# Filling constraints for band insulators in nonsymmorphic crystals

## Statement

**Premises.** Electrons are independent and move in a three-dimensional periodic crystal with time reversal $\Theta$, $\Theta^2=-1$, and spin-orbit coupling is allowed. The filling $N$ is the number of electrons per primitive cell at zero temperature, with each spin state counted separately. An insulator has a gap between bands $N$ and $N+1$ at every wavevector.

**Result.** For the space groups listed below, a gap requires $N$ to be a multiple of a number $M$ fixed by the space group, and every positive multiple of $M$ is attained by some Hamiltonian with that symmetry.

| Space group | $M$ | Operation that enforces it |
|---|---|---|
| any symmorphic group | 2 | time reversal |
| $P2_1/c$, $P6_3/mmc$ | 4 | twofold screw |
| $P3_121$ | 6 | threefold screw |
| $P2_12_12_1$, $Pnma$ | 8 | three twofold screws |

**Scaling with the cell.** If a distortion enlarges the cell $p$ times and leaves $M$ unchanged, the filling becomes $pN$. The smallest $p$ that meets the constraint is $M/\gcd(M,N)$. For $M=4$ and $N=2$ this is a doubling.

**Setting.** Monoclinic M1 VO₂ is represented by a model with symmetry $P2_1/c$ and four d electrons per cell. If the bands below the d bands are full and end at a gap, their number is itself a multiple of 4, so the d electrons can be counted alone. Four is allowed. The constraint permits a gap but does not guarantee one, and the model below shows both outcomes.

## Scaling law of the gap

The model has two chains per cell, running along $\mathbf a$ and displaced from each other by $(\mathbf b+\mathbf c)/2$. Each chain has two sites per cell with one orbital each. Pairing shortens one bond by $u\ge0$ and lengthens the next by $u$. The assumed hopping amplitudes are

$$t_1=t\,e^{\kappa u},\qquad t_2=t\,e^{-\kappa u}.$$

Neighbouring chains are coupled by a spin-independent amplitude $t'$ and a spin-orbit amplitude $\lambda$. The energies $t,t',\lambda$ are positive unless a limit is taken.

Five parameters carrying two dimensions, energy and length, leave three dimensionless groups: $x=\kappa u$, $t'/t$ and $\lambda/t$. The last two enter the spectrum through one combination:

$$w=\sqrt{t'^2+\lambda^2},\qquad \Delta=4t\sinh x-8w,\qquad E_g=\max(0,\Delta).$$

Multiplying $t,t',\lambda$ by a common factor multiplies $E_g$ by that factor. The model is an insulator at filling 4 when

$$x>x_c=\operatorname{arsinh}\frac{2w}{t}.$$

### Regimes and crossovers

| Quantity and parameter | Small parameter | Large parameter | Crossover |
|---|---|---|---|
| pairing term $4t\sinh x$, in $x$ | $4tx\,(1+x^2/6)$ | $2te^{x}(1-e^{-2x})$ | $x_*=W(\sqrt6)$ |
| coupling $w$, in $\lambda$ | $t'+\lambda^2/(2t')$ | $\lambda+t'^2/(2\lambda)$ | $\lambda=t'$ |
| threshold $x_c$, in $y=w/t$ | $2y-\tfrac43y^3$ | $\ln(4y)+1/(16y^2)$ | $y=1/2$ |
| gap $E_g$, in $t$ | $0$ for $t\le t_c$ | $4t\sinh x\,(1-t_c/t)$ | $t_c=2w/\sinh x$ |

The limits in $t'$ follow from those in $\lambda$ by exchanging the two symbols. The crossover $x_*$ is defined as the point where the two relative corrections $x^2/6$ and $e^{-2x}$ have equal size; $W$ is the Lambert function, and $x_*=$ 0.949. The crossover $y=1/2$ is where the two terms under the root in $\operatorname{arsinh}(2y)=\ln\left(2y+\sqrt{1+4y^2}\right)$ are equal.

Just above the threshold, the gap opens linearly:

$$E_g=4\sqrt{t^2+4w^2}\,(x-x_c)+4w\,(x-x_c)^2+O\big((x-x_c)^3\big).$$

**The limit $u\to0$.** Without pairing, $\mathbf a/2$ becomes a translation. The halved cell holds two electrons and keeps the twofold screw along $\mathbf b$. Two is not a multiple of 4, so no choice of $t'$ and $\lambda$ can open a gap. In the model, $\Delta=-8w\le0$ at $u=0$, in agreement.

### Numbers for the setting

The assumed model parameters are $t=$ 0.3 eV, $\kappa=$ 2 Å⁻¹, $u=$ 0.15 Å, $t'=$ 0.02 eV and $\lambda=$ 0.01 eV. The results belong to this model.

| Quantity | Value |
|---|---|
| pairing strength $x$ | 0.300 |
| threshold $x_c$ | 0.149 |
| threshold displacement $x_c/\kappa$ | 0.0743 Å |
| pairing term $4t\sinh x$ | 365 meV |
| reduction by chain coupling $8w$ | 179 meV |
| gap $E_g$ | 187 meV |

The parameters lie on the small side of the crossovers in $x$, $\lambda$ and $w/t$. With the other parameters held fixed, the gap closes when

- $t$ falls to $t_c=$ 147 meV,
- $\lambda$ rises to $\lambda_c=\sqrt{(t\sinh x)^2/4-t'^2}=$ 41.1 meV, or
- $t'$ rises to $\sqrt{(t\sinh x)^2/4-\lambda^2}=$ 44.6 meV.

The filling remains four throughout, so these closings occur at an allowed filling.

The threshold condition $x>x_c$ is illustrated by the gap $E_g$ as a function of the displacement $u$ for three values of $t'$, with $t=$ 0.3 eV, $\kappa=$ 2 Å⁻¹ and $\lambda=$ 0.01 eV held fixed. The gap stays zero up to $u=x_c/\kappa$ and then opens almost linearly. A larger $t'$ moves this onset to a larger displacement.

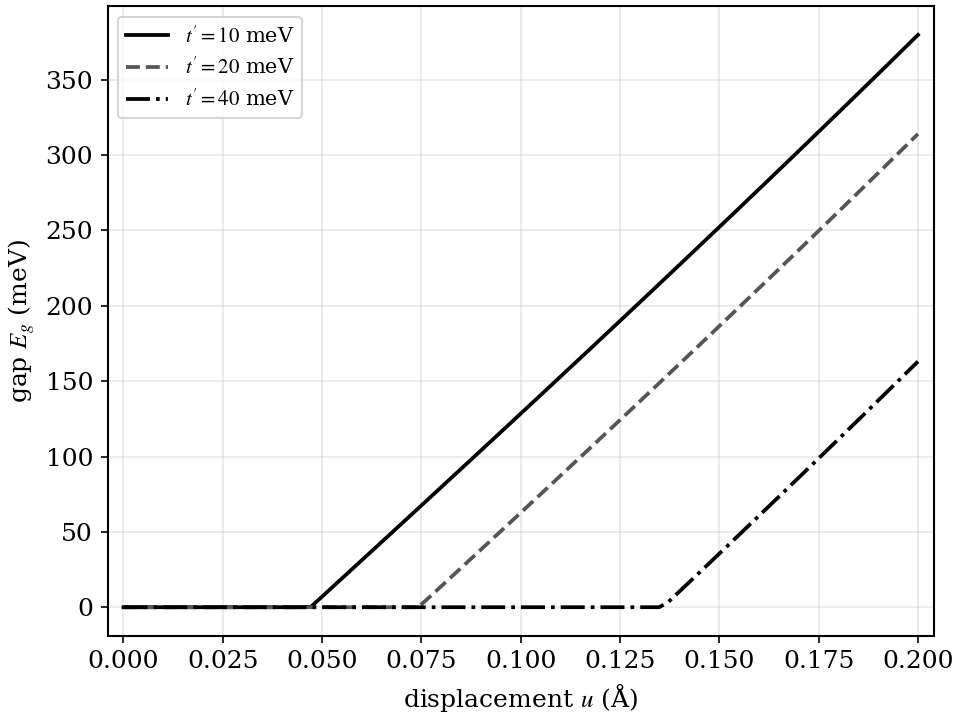

## Proof of the filling constraint

**Conventions.** Components of $\mathbf k$ are phases per lattice vector, with period $2\pi$. A lattice translation by one unit along an axis acts as $e^{-ik}$. A spin rotation by $2\pi$ acts as $-1$.

**Symmorphic groups.** At $\mathbf k=0$ time reversal pairs the states, so $N$ is even.

**One screw.** Let $s$ be an $n$-fold rotation combined with a translation by $1/n$ of the lattice period along its axis. On the line through $\mathbf k=0$ parallel to this axis,

$$s^n=-e^{-ik},\qquad s_j(k)=e^{i[\pi(2j+1)-k]/n},\quad j=0,\dots,n-1.$$

1. With a gap, the projector on the filled states is continuous in $k$. The number of filled states on each branch $j$ is an integer and therefore constant.
2. The replacement $k\to k+2\pi$ restores the crystal states but turns branch $j$ into branch $j-1$. All branches therefore hold the same number, $N/n$.
3. At $k=\pi$, $s^n=1$, and one eigenvalue is $1$. Because $\Theta$ commutes with $s$ and this eigenvalue is real, $\Theta$ pairs the states within this branch. Hence $N/n$ is even.

Thus $N$ is a multiple of $2n$. This gives 4 for $P2_1/c$ and 6 for $P3_121$. In $P6_3/mmc$ the cube of the sixfold screw is a half-turn with translation $3/2$; removing one lattice translation leaves a twofold screw, which gives 4.

The argument uses the translations of the chosen cell and does not need that cell to be primitive. Extra translations at special parameter values therefore leave it valid.

**Three screws.** In $P2_12_12_1$ take

$$s_x=\{C_{2x}|\tfrac12,\tfrac12,0\},\qquad s_y=\{C_{2y}|0,\tfrac12,\tfrac12\}.$$

Their product is a half-turn about $z$ with translation $(\tfrac12,0,-\tfrac12)$. Including spin,

$$s_x^2=-e^{-ik_x},\qquad s_y^2=-e^{-ik_y},\qquad (s_xs_y)^2=-e^{ik_z}.$$

At $(\pi,\pi,\pi)$ all three squares equal $1$, so $s_x$ and $s_y$ commute and have eigenvalues $\pm1$. Steps 1 and 2 apply on the three lines through this point parallel to the axes, because each screw maps its line to itself up to a reciprocal lattice vector. Each of the three operations therefore has equal numbers of filled states with eigenvalues $+1$ and $-1$, and its trace over the filled states vanishes. The number of filled states with eigenvalues $(\alpha,\beta)$ is then

$$\tfrac14\operatorname{tr}\big[(1+\alpha s_x)(1+\beta s_y)\big]=\frac N4 .$$

Time reversal makes this number even, so $N$ is a multiple of 8. $Pnma$ contains $P2_12_12_1$ with the same translations and inherits the bound.

**Attainment.** Place uncoupled s orbitals on a set of symmetry-equivalent sites. The smallest sets needed have

- 1 site per primitive cell for a symmorphic group, at a point with the full point symmetry;
- 2 sites for $P2_1/c$ and $P6_3/mmc$, from $(0,0,0)$;
- 3 sites for $P3_121$, from $(x,0,\tfrac13)$;
- 4 sites for $P2_12_12_1$, from a general point, and for $Pnma$, from $(0,0,0)$.

Each site holds two electrons, so one full level contains $M$ electrons. Several such levels at different energies give a gap at every positive multiple of $M$.

## Proof of the scaling law

Let the Pauli matrices $\rho$, $\tau$, $\sigma$ act on the two sites of a chain, the two chains and spin. The Hamiltonian is

$$H=(t_1+t_2\cos k_x)\rho_x+t_2\sin k_x\,\rho_y+4\cos\tfrac{k_y}2\cos\tfrac{k_z}2\,(t'\tau_x+\lambda\tau_y\sigma_z).$$

It is invariant under

- inversion: $\rho_x$ with $\mathbf k\to-\mathbf k$;
- time reversal: $i\sigma_y$ times complex conjugation, with $\mathbf k\to-\mathbf k$;
- the screw $\{C_{2y}|0,\tfrac12,\tfrac12\}$ along $\mathbf b$: $-ie^{-i(k_y-k_z)/2}\rho_x\tau_x\sigma_y$ with $(k_x,k_y,k_z)\to(-k_x,k_y,-k_z)$, where the phase contains the initial components.

With the lattice translations, inversion and the screw generate $P2_1/c$.

The matrices $\tau_x$ and $\tau_y\sigma_z$ anticommute, so $(t'\tau_x+\lambda\tau_y\sigma_z)^2=w^2$. This coupling commutes with the chain part. The eight bands are therefore

$$E=\pm d\pm' g,\qquad d=\sqrt{t_1^2+t_2^2+2t_1t_2\cos k_x},\qquad g=4w\left\lvert\cos\tfrac{k_y}2\cos\tfrac{k_z}2\right\rvert,$$

with independent signs, each level being doubly degenerate. At $k_y=\pi$, $g=0$ and the bands join in fours.

The minimum of $d$ is $t_1-t_2=2t\sinh x$, at $k_x=\pi$. The maximum of $g$ is $4w$, at $k_y=k_z=0$. If $2t\sinh x>4w$, the fourth band reaches up to $-2t\sinh x+4w$ and the fifth reaches down to $2t\sinh x-4w$. Their separation is $\Delta$.

If $\Delta\le0$, then $d\le g$ at $(\pi,0,0)$, while $d\ge g=0$ at $(\pi,\pi,0)$. By continuity $d=g$ somewhere between these points, where bands four and five meet at zero energy. Hence $E_g=0$.

**Expansions.** The entries for the pairing term follow from $\sinh x=x+x^3/6+\dots$ and $2\sinh x=e^x-e^{-x}$. Equal relative corrections require $x^2=6e^{-2x}$, that is $xe^x=\sqrt6$, which gives $x_*$. The entries for $w$ follow from expanding the square root about its larger term, and those for $x_c$ from expanding $\operatorname{arsinh}(2y)$.

At the threshold, $\sinh x_c=2w/t$ and $\cosh x_c=\sqrt{1+4w^2/t^2}$. The first derivative of $\Delta$ with respect to $x$ is $4t\cosh x_c=4\sqrt{t^2+4w^2}$. Half the second derivative is $2t\sinh x_c=4w$. These are the two coefficients in the expansion of the gap near its opening.